# Laser fluence for decomposing a buried GaN interface

A laser pulse enters a GaN-on-sapphire wafer through the sapphire and is absorbed where the two solids meet. The problems below derive the incident fluence that brings this interface to the decomposition temperature, then the total fluence that also decomposes a layer of given thickness.

**Conventions.** Heat flows in one dimension, normal to the interface. Index 1 denotes GaN and index 2 sapphire. $\theta$ is the temperature rise above the uniform starting temperature. Each solid has a constant thermal conductivity $k$ and a constant heat capacity per volume $C$, with diffusivity $D=k/C$ and effusivity $e=\sqrt{kC}$. The letter $e$ stands for effusivity throughout; exponentials are written $\exp$. The interface has no thermal resistance. The pulse is square, with length $t_p$ and incident fluence $F$, of which the fraction $A$ is absorbed.

## Problem 1: One solid under constant heat flux

A half-space $z>0$ receives a constant heat flux $q$ through its face from $t=0$ on. Find $\theta(z,t)$ and the rise of the face.

### Solution

The heat flux inside the solid is $j=-k\,\partial\theta/\partial z$, and the energy balance is $C\,\partial\theta/\partial t=-\partial j/\partial z$. Differentiating the balance with respect to $z$ gives a diffusion equation for the flux itself:

$$\frac{\partial j}{\partial t}=D\frac{\partial^2 j}{\partial z^2},\qquad j(0,t)=q,\qquad j(z,0)=0 .$$

Set $j=q f(\xi)$ with $\xi=z/(2\sqrt{Dt})$. The equation becomes

$$f''+2\xi f'=0,\qquad f(0)=1,\qquad f(\infty)=0 .$$

Hence $f'\propto\exp(-\xi^2)$ and $f=\operatorname{erfc}\xi$. Because $\theta$ vanishes far from the face,

$$\theta(z,t)=\frac1k\int_z^\infty j\,dz'=\frac{2q\sqrt t}{e}\,\operatorname{ierfc}\xi,$$

$$\operatorname{ierfc}\xi=\int_\xi^\infty\operatorname{erfc}x\,dx=\frac{\exp(-\xi^2)}{\sqrt\pi}-\xi\operatorname{erfc}\xi .$$

The prefactor follows from $\sqrt D/k=1/\sqrt{kC}=1/e$. At the face, $\operatorname{ierfc}0=1/\sqrt\pi$, so

$$\theta(0,t)=\frac{2q}{e}\sqrt{\frac t\pi}.$$

The face rise depends on $k$ and $C$ through their product alone.

## Problem 2: Two solids sharing the heat

The flux $q=AF/t_p$ is now released in the plane between two half-spaces. Find the share taken by each solid and the interface rise at the end of the pulse.

### Solution

Let the solids take $q_1$ and $q_2$, with $q_1+q_2=q$. Try shares that are constant in time. Problem 1 then applies to each side, with $z$ measured away from the interface. Equal temperature at the interface requires

$$\frac{q_1}{e_1}=\frac{q_2}{e_2}
\quad\Rightarrow\quad
q_i=\frac{e_i}{e_1+e_2}\,q .$$

These shares satisfy the condition at every instant of the pulse, which confirms the trial. The interface rise during the pulse is

$$\theta(0,t)=\frac{2q}{e_1+e_2}\sqrt{\frac t\pi}.$$

At $t=t_p$, with $q=AF/t_p$,

$$\boxed{\theta_p=\frac{2AF}{(e_1+e_2)\sqrt{\pi t_p}}}$$

The effusivities add because both solids draw heat from the same plane at the same temperature.

**Energy check.** The integral of $\operatorname{ierfc}$ from zero to infinity is $1/4$. The heat stored in solid $i$ at the end of the pulse is therefore

$$C_i\,\theta_p\sqrt\pi\;2\sqrt{D_it_p}\;\frac14=\frac{e_i\sqrt{\pi t_p}}{2}\,\theta_p .$$

The sum over both solids is $AF$, the absorbed energy per area.

## Problem 3: Peak time and threshold fluence

Show that the interface is hottest at the end of the pulse. Find the fluence at which it reaches a required rise $\theta_d$, and the time in which the peak rise halves.

### Solution

The end of the pulse is equivalent to adding a flux $-q$ from $t_p$ on. For $t>t_p$,

$$\theta(0,t)=\frac{2q}{(e_1+e_2)\sqrt\pi}\left(\sqrt t-\sqrt{t-t_p}\right).$$

Its time derivative is proportional to $1/\sqrt t-1/\sqrt{t-t_p}$, which is negative. The rise grows during the pulse and falls after it, so $\theta_p$ is the peak.

Setting $\theta_p=\theta_d$ gives the threshold

$$\boxed{F_{th}=\frac{(e_1+e_2)\sqrt{\pi t_p}}{2A}\,\theta_d}$$

For fixed material constants and fixed $A$, the threshold grows as $\sqrt{t_p}$. A pulse four times as long needs twice the fluence and half the intensity. This threshold is the fluence for reaching a temperature; it contains no latent heat.

For the decay, put $x=t/t_p$ and solve $\sqrt x-\sqrt{x-1}=1/2$. The product $(\sqrt x-\sqrt{x-1})(\sqrt x+\sqrt{x-1})$ equals 1, so the sum of the roots is 2. Hence $\sqrt x=5/4$ and $x=25/16$. The peak rise halves within $9t_p/16$ after the pulse.

## Problem 4: Absorption over a finite depth

Replace the plane source by absorption in GaN with coefficient $\alpha$, so that the heating power per volume is $q\alpha\exp(-\alpha z)$. Sapphire remains transparent. Find the factor $g$ by which the interface rise at $t_p$ changes at equal fluence.

### Solution

Use the Laplace transform in time, with variable $s$, and write $p=\sqrt{s/D_1}$. In GaN the transformed rise $\Theta_1$ obeys

$$k_1\Theta_1''-k_1p^2\Theta_1=-\frac{q\alpha}{s}\exp(-\alpha z).$$

Its bounded solution is

$$\Theta_1=(\Theta_0-P)\exp(-pz)+P\exp(-\alpha z),\qquad
P=\frac{q\alpha}{s\,k_1(p^2-\alpha^2)},$$

where $\Theta_0$ is the transformed interface rise. Sapphire draws the transformed flux $e_2\sqrt s\,\Theta_0$, which GaN supplies through the interface:

$$k_1\Theta_1'(0)=e_2\sqrt s\,\Theta_0 .$$

Inserting $\Theta_1$ and using $k_1p=e_1\sqrt s$ gives

$$\Theta_0=\frac{q}{(e_1+e_2)s^{3/2}}\;\frac{\alpha}{\alpha+p}
=\frac{q}{e_1+e_2}\left[\frac1{s^{3/2}}-\frac1{s(\sqrt s+b)}\right],\qquad b=\alpha\sqrt{D_1}.$$

The two terms in brackets are the transforms of $2\sqrt{t/\pi}$ and of $[1-\exp(b^2t)\operatorname{erfc}(b\sqrt t)]/b$. Dividing the result at $t_p$ by the plane-source value gives

$$g(u)=1-\frac{\sqrt\pi}{2u}\left[1-\exp(u^2)\operatorname{erfc}u\right],\qquad u=\alpha\sqrt{D_1t_p}.$$

The fluence that brings the interface to $\theta_d$ at the end of the pulse is $F_\alpha=F_{th}/g(u)$.

Two limits follow:

- For $u\to\infty$, $g\to1$, and the plane-source law with its $\sqrt{t_p}$ scaling is recovered.
- For $u\to0$, $g\to\sqrt\pi\,u/2$, and the fluence tends to

$$F_\alpha\to\frac{(e_1+e_2)\,\theta_d}{A\,\alpha\sqrt{D_1}} ,$$

which does not depend on pulse length. Shortening the pulse then no longer lowers the required fluence. Since $\sqrt{D_1}=e_1/C_1$, the interface rise in this limit is the fixed fraction $e_1/(e_1+e_2)$ of $AF\alpha/C_1$, the rise that GaN at the interface would have without conduction.

## Problem 5: Latent heat of a decomposed layer

Return to the plane source. GaN decomposes at the fixed rise $\theta_d$ and absorbs an enthalpy $w$ per volume. Find the fluence $F_d$ that decomposes a thickness $d$ by the end of the pulse. Take $d$ as small compared with the diffusion lengths, and let the products add neither heat capacity nor thermal resistance.

### Solution

**Step 1: onset.** The interface reaches $\theta_d$ at a time $t_1$. From Problem 2,

$$\theta_d=\frac{2q}{e_1+e_2}\sqrt{\frac{t_1}\pi}.$$

Comparing this with the threshold pulse of the same length $t_p$ gives

$$\sqrt{\frac{t_1}{t_p}}=\frac{F_{th}}{F_d}\equiv\varphi .$$

**Step 2: heat drawn by conduction.** A sudden face rise $\theta_0$ produces the profile $\theta_0\operatorname{erfc}\xi$ and draws the flux $e\theta_0/\sqrt{\pi t}$. A gradual rise is a sum of such steps. The interface follows $\theta_d\sqrt{t/t_1}$ up to $t_1$ and stays at $\theta_d$ afterwards. For $t>t_1$ the two solids together draw

$$q_c(t)=\frac{e_1+e_2}{\sqrt\pi}\int_0^{t_1}\frac{\theta_d}{2\sqrt{t_1t'}}\frac{dt'}{\sqrt{t-t'}}
=\frac{(e_1+e_2)\theta_d}{\sqrt{\pi t_1}}\arcsin\sqrt{\frac{t_1}{t}} .$$

With the onset condition this becomes

$$q_c(t)=\frac{2q}{\pi}\arcsin\sqrt{\frac{t_1}{t}} .$$

At $t=t_1$ conduction takes the whole flux $q$. Its share then falls, and the remainder feeds decomposition.

**Step 3: energy left for decomposition.** Integrating by parts,

$$\int_{t_1}^{t_p}\arcsin\sqrt{\frac{t_1}{t}}\,dt
=t_p\arcsin\varphi-\frac{\pi t_1}{2}+\sqrt{t_1(t_p-t_1)} .$$

Therefore

$$wd=\int_{t_1}^{t_p}(q-q_c)\,dt
=AF_d\left[1-\frac2\pi\left(\arcsin\varphi+\varphi\sqrt{1-\varphi^2}\right)\right].$$

Dividing by $AF_{th}$ yields one equation for $\varphi$:

$$\boxed{\frac1\varphi\left[1-\frac2\pi\left(\arcsin\varphi+\varphi\sqrt{1-\varphi^2}\right)\right]=\eta,\qquad
\eta=\frac{wd}{AF_{th}},\qquad F_d=\frac{F_{th}}{\varphi}}$$

The left side decreases as $\varphi$ increases, because the bracket falls while $\varphi$ in the denominator grows. A larger $\eta$ therefore means a larger ratio $F_d/F_{th}$. For a fixed layer thickness, $\eta\propto1/\sqrt{t_p}$, so this ratio is larger for shorter pulses. The pure $\sqrt{t_p}$ law belongs to $\eta=0$.

After the pulse the supply is zero while conduction still draws heat. The interface cools, and decomposition stops.

## Problem 6: GaN on sapphire at 248 nm

A GaN layer on sapphire receives a square pulse of 38 ns at 248 nm. The wafer starts at 300 K. Find the threshold fluence, the effect of absorption depth, and the fluence that decomposes a layer of 10 nm.

### Data

The thermal conductivities are 210 W/(m K) for GaN and 30 W/(m K) for sapphire (compiled values at 300 K, Toher 2017). They are held constant over the whole temperature range.

The remaining parameters are assumed:

- heat capacities per volume of 3 J/(cm³ K) for GaN and 4 J/(cm³ K) for sapphire
- a decomposition temperature of 1200 K
- an absorbed fraction $A=$ 0.8
- an absorption depth $1/\alpha=$ 100 nm in GaN, with transparent sapphire
- a decomposition enthalpy $w=$ 10000 J/cm³
- thicknesses of 0.1 mm for GaN and 0.4 mm for sapphire

The fluences below are accordingly those of this model.

### Solution

**Photon energy.** The photons carry $hc/\lambda=$ 5.00 eV. This exceeds the GaN band gap of 3.44 eV (compiled value at 300 K, Wing 2021), so the photon energy suffices for excitation across the gap.

**Effusivities.** In units of J m⁻² K⁻¹ s⁻¹ᐟ², $e_1=$ 2.51 × 10⁴ and $e_2=$ 1.10 × 10⁴. GaN takes the fraction 0.696 of the absorbed heat.

**Thermal thickness.** At the end of the pulse the diffusion length $2\sqrt{Dt_p}$ is 3260 nm in GaN and 1070 nm in sapphire. Each solid is more than ten times as thick as its diffusion length. Since $\sqrt\pi\operatorname{ierfc}\xi<\exp(-\xi^2)$ for $\xi>0$, the half-space rise at each outer face is below $\exp(-100)$ of the interface rise. For outer faces held at the starting temperature, the maximum principle limits the error in the interface rise to this same fraction.

**Threshold.** The required rise is $\theta_d=$ 900 K. The boxed formula of Problem 3 gives

$F_{th}=$ **0.701 J/cm²**.

The absorbed part is 0.561 J/cm².

**Absorption depth.** Here $u=$ 16.3 and $g=$ 0.948. Bringing the interface to the decomposition temperature then takes $F_\alpha=$ 0.740 J/cm², which is 1.06 times the plane-source threshold.

The plot below shows both fluences against pulse length, for $\theta_d=$ 900 K, $A=$ 0.8 and $1/\alpha=$ 100 nm. For long pulses the two curves approach each other. For short pulses $F_{th}$ keeps falling as $\sqrt{t_p}$, while $F_\alpha$ levels off towards the limit of Problem 4, here 0.0485 J/cm².

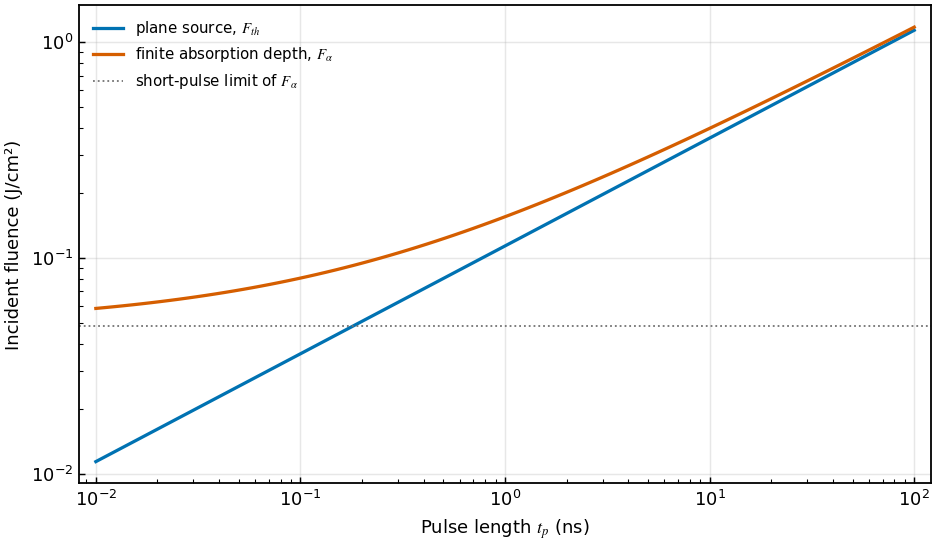

**Latent heat.** For a plane source and $d=$ 10 nm, $\eta=$ 0.0178. The equation of Problem 5 has the root $\varphi=$ 0.942, and the fluence becomes

$F_d=$ **0.744 J/cm²**.

**Pulse length.** The same model with two other pulse lengths gives:

| $t_p$ (ns) | $F_{th}$ (J/cm²) | $\eta$ | $F_d$ (J/cm²) | $F_d/F_{th}$ |
|---|---|---|---|---|
| 10 | 0.359 | 0.0348 | 0.395 | 1.10 |
| 38 | 0.701 | 0.0178 | 0.744 | 1.06 |
| 150 | 1.39 | 0.00898 | 1.45 | 1.04 |

From the first row to the last, $F_{th}$ grows by the factor 3.87, the square root of the ratio of pulse lengths. $F_d$ grows by the smaller factor 3.66, because the same latent energy is a larger part of the budget for a short pulse.

**Use in setting a process.** The threshold is linear in $\theta_d$ and inversely proportional to $A$. Multiplying both constant conductivities by a factor $r$ multiplies $F_{th}$ by $\sqrt r$. A measured change in reflected or absorbed light therefore enters the fluence setting directly through $A$, while a revised pair of conductivities enters through $e_1+e_2$.